\section{Electrorotation of an oxide sphere in oil: response to changed conditions}

A sphere of radius $a$ with permittivity $\varepsilon_p$ and conductivity $\sigma_p$ floats in an oil with $\varepsilon_m$, $\sigma_m$ and viscosity $\eta$. Permittivities are relative. A field of amplitude $E_0$ turns from $x$ towards $y$ at angular frequency $\omega>0$. In which sense and how fast does the sphere spin, and what happens when its radius, the drive frequency or one of the conductivities is changed?

The premises are a neutral, homogeneous and isotropic sphere without surface conduction, frequency-independent material parameters, a quasi-static field, and creeping flow without slip in an unbounded oil. Complex amplitudes carry the factor $e^{+i\omega t}$, so that the complex permittivities are $\varepsilon^*=\varepsilon-i\sigma/(\varepsilon_0\omega)$.

\subsection{The rotation spectrum}

For a field along one axis the potential is $-Er\cos\theta+KEa^3\cos\theta/r^2$ outside the sphere and $-(1-K)Er\cos\theta$ inside, which is continuous at $r=a$. Continuity of $\varepsilon^*E_r$ requires $\varepsilon_p^*(1-K)=\varepsilon_m^*(1+2K)$, hence
\begin{equation}
K=\frac{\varepsilon_p^*-\varepsilon_m^*}{\varepsilon_p^*+2\varepsilon_m^*}
=K_\infty-\frac{\Delta}{1+i\omega\tau},\qquad
\tau=\varepsilon_0\,\frac{\varepsilon_p+2\varepsilon_m}{\sigma_p+2\sigma_m},
\end{equation}
with
\begin{equation}
K_\infty=\frac{\varepsilon_p-\varepsilon_m}{\varepsilon_p+2\varepsilon_m},\quad
K_0=\frac{\sigma_p-\sigma_m}{\sigma_p+2\sigma_m},\quad
\Delta=K_\infty-K_0=\frac{3(\varepsilon_p\sigma_m-\varepsilon_m\sigma_p)}{(\varepsilon_p+2\varepsilon_m)(\sigma_p+2\sigma_m)} .
\end{equation}

The rotating field has the complex amplitude $E_0(\hat x-i\hat y)$. At the instant when it points along $x$, the induced dipole is proportional to $\hat x\,\mathrm{Re}\,K+\hat y\,\mathrm{Im}\,K$. A positive $\mathrm{Im}\,K$ therefore means a dipole ahead of the field, which the field pulls back. Integrating the Maxwell stress $\varepsilon_0\varepsilon_mE_rE_\varphi$ times the lever arm $a\sin\theta$ over the surface gives the torque about $z$,
\begin{equation}
T=-4\pi\varepsilon_0\varepsilon_m a^3E_0^2\,\mathrm{Im}\,K,\qquad
\mathrm{Im}\,K=\Delta\,\frac{\omega\tau}{1+\omega^2\tau^2}.
\end{equation}
Stokes drag on a spinning sphere is $8\pi\eta a^3\Omega$. The balance of the two torques yields
\begin{equation}
\Omega=-\frac{\varepsilon_0\varepsilon_mE_0^2}{2\eta}\,\mathrm{Im}\,K
=-\frac{\varepsilon_0\varepsilon_mE_0^2}{4\eta}\,\Delta\,W(\omega\tau),\qquad
W(x)=\frac{2x}{1+x^2}.
\end{equation}
The function $W$ has its maximum 1 at $x=1$, so $|\mathrm{Im}\,K|$ peaks at $|\Delta|/2$ when $\omega\tau=1$. Two properties of $W$ serve for estimates: $W(1/x)=W(x)$, and $x<W(x)<2x$ for $0<x<1$.

The spinning sphere sees the frequency $\omega-\Omega$, whereas $K$ is taken at $\omega$. Since $d\ln W/d\ln x=(1-x^2)/(1+x^2)$ has a magnitude of at most 1, this changes the torque, to first order, by a fraction of at most $|\Omega|/\omega$. In every state calculated below this ratio is smaller than 0.01.

\subsection{The reference state}

The model of a titania particle in silicone oil has the assumed values $\varepsilon_p=$ 100, $\varepsilon_m=$ 2.5, $\sigma_p=$ 10⁻⁸ S/m, $\sigma_m=$ 10⁻⁹ S/m and $\eta=$ 0.1 Pa s. The radius is 5000 nm and the field amplitude 5 × 10⁴ V/m. All results are those of this model.

They give $K_\infty=$ 0.929, $K_0=$ 0.750 and $\tau=$ 0.0775 s. The drive is set to the peak, $\omega=1/\tau=$ 12.9 rad/s. Because $\Delta$ is positive, the sphere turns against the field, at $\Omega=$ −0.0247 rad/s. In each change below, everything not named keeps its reference value, including $\omega$ and $E_0$.

\subsection{Prediction by reasoning}

\paragraph{Radius doubled.} Driving torque and drag both scale as $a^3$, and $K$ contains no length. The torque grows by a factor of 8, while the rate keeps its sign and size.

\paragraph{Drive frequency raised by a factor of 10.} The sign of $\Delta$ does not depend on $\omega$, so the sphere still turns against the field. The interfacial charge now has too little time to follow. By the symmetry of $W$ and its two bounds, the rate falls to between 0.100 and 0.200 of the reference.

\paragraph{Oil conductivity raised by a factor of 10.} The two conductivities become equal, so $K_0$ drops to zero and $\Delta$ grows to the whole of $K_\infty$, that is, by a factor of 5.20. The sense of rotation stays. At the same time $\tau$ shortens, and the drive lies below the new peak at $\omega\tau=$ 0.400. As $x<W(x)<1$ there, the rate must increase by a factor between 2.08 and 5.20. The larger step outweighs the detuning.

\paragraph{Sphere conductivity raised by a factor of 10.} The sign of $\Delta$ is that of $\varepsilon_p\sigma_m-\varepsilon_m\sigma_p$. It reverses at
\begin{equation}
\sigma_p=\sigma_m\,\frac{\varepsilon_p}{\varepsilon_m},
\end{equation}
here 4.00 × 10⁻⁸ S/m. The new value, 1.00 × 10⁻⁷ S/m, lies above this threshold, so the sphere now turns with the field. Its speed is limited: $K_0$ stays below 1, hence $|\Delta|<1-K_\infty=3\varepsilon_m/(\varepsilon_p+2\varepsilon_m)$. Even with the drive retuned to the new peak, the speed stays below 0.400 of the reference speed. At the old drive, where $\omega\tau=$ 0.118, the bound $W<2\omega\tau$ lowers this limit to 0.0941.

\subsection{Calculation}

Let $\Delta'$ and $\tau'$ belong to the changed state, $\omega'$ be its drive frequency, and $\Omega_{\rm ref}$, $\Delta_{\rm ref}$ belong to the reference. Since $W=1$ in the reference state,
\begin{equation}
\frac{\Omega'}{\Omega_{\rm ref}}=\frac{\Delta'}{\Delta_{\rm ref}}\,W(\omega'\tau').
\end{equation}
This gives the following values.

\begin{center}
\begin{tabular}{lcccc}
\hline
State & $\Delta'$ & $\omega'\tau'$ & $\Omega'/\Omega_{\rm ref}$ & $\Omega'$ (rad/s)\\
\hline
Reference & 0.179 & 1 & 1 & −0.0247\\
Radius doubled & 0.179 & 1 & 1 & −0.0247\\
Frequency raised & 0.179 & 10 & 0.198 & −0.00489\\
Oil conductivity raised & 0.929 & 0.400 & 3.59 & −0.0886\\
Sphere conductivity raised & −0.0420 & 0.118 & −0.0546 & 0.00135\\
The same, drive retuned & −0.0420 & 1 & −0.235 & 0.00581\\
\hline
\end{tabular}
\end{center}

Each ratio has the predicted sign and lies within the predicted bounds. The chosen increase in the oil conductivity strengthens the rotation against the field, whereas that in the sphere conductivity reverses it.

Only the curve for the raised sphere conductivity lies above zero, where the sphere turns with the field. The plot shows $\Omega$ against the drive frequency for the reference conductivities and for each conductivity raised in turn by a factor of 10, with $E_0=$ 5 × 10⁴ V/m, $\eta=$ 0.1 Pa s and both permittivities held fixed. Both increases move the peak to a higher frequency than the reference drive, which the vertical line marks.

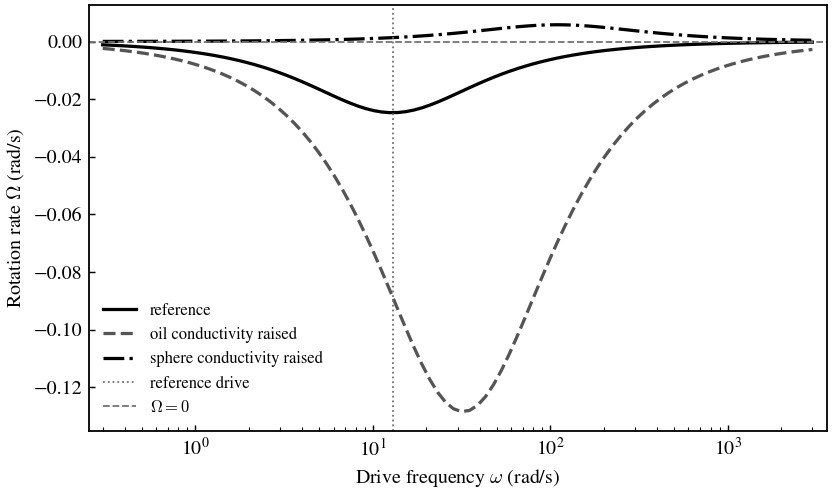

\subsection{The same changes in the real part}

The spectrum $\mathrm{Im}\,K$ also fixes how $\mathrm{Re}\,K$ changes with frequency. For the factor $e^{+i\omega t}$ the Kramers--Kronig relation reads
\begin{equation}
\mathrm{Re}\,K(\omega)-K_\infty=-\frac{2}{\pi}\,\mathcal P\!\int_0^\infty
\frac{\omega'\,\mathrm{Im}\,K(\omega')}{\omega'^2-\omega^2}\,d\omega' ,
\end{equation}
where $\omega'$ is now the integration variable. To verify it, put $x=\omega\tau$, $y=\omega'\tau$ and split
\begin{equation}
\frac{y^2}{(1+y^2)(y^2-x^2)}=\frac{1}{1+x^2}\left[\frac{1}{1+y^2}+\frac{x^2}{y^2-x^2}\right].
\end{equation}
The principal value of the last term vanishes for $x>0$, and the first term integrates to $\pi/2$. The right-hand side becomes $-\Delta/(1+x^2)$, which is the real part of $-\Delta/(1+ix)$. At $\omega=0$ the relation reduces to
\begin{equation}
\int_0^\infty \mathrm{Im}\,K\,\frac{d\omega}{\omega}=\frac{\pi}{2}\,\Delta .
\end{equation}
The area under the rotation spectrum on a logarithmic frequency axis thus measures the rise of $\mathrm{Re}\,K$ from $K_0$ to $K_\infty$. Raising the oil conductivity enlarges this rise by the factor 5.20. Raising the sphere conductivity makes the area negative, and $\mathrm{Re}\,K$ then falls with frequency, from 0.971 to 0.929. The reversal of the spin and the reversal of this step have the same cause, the sign of $\varepsilon_p\sigma_m-\varepsilon_m\sigma_p$.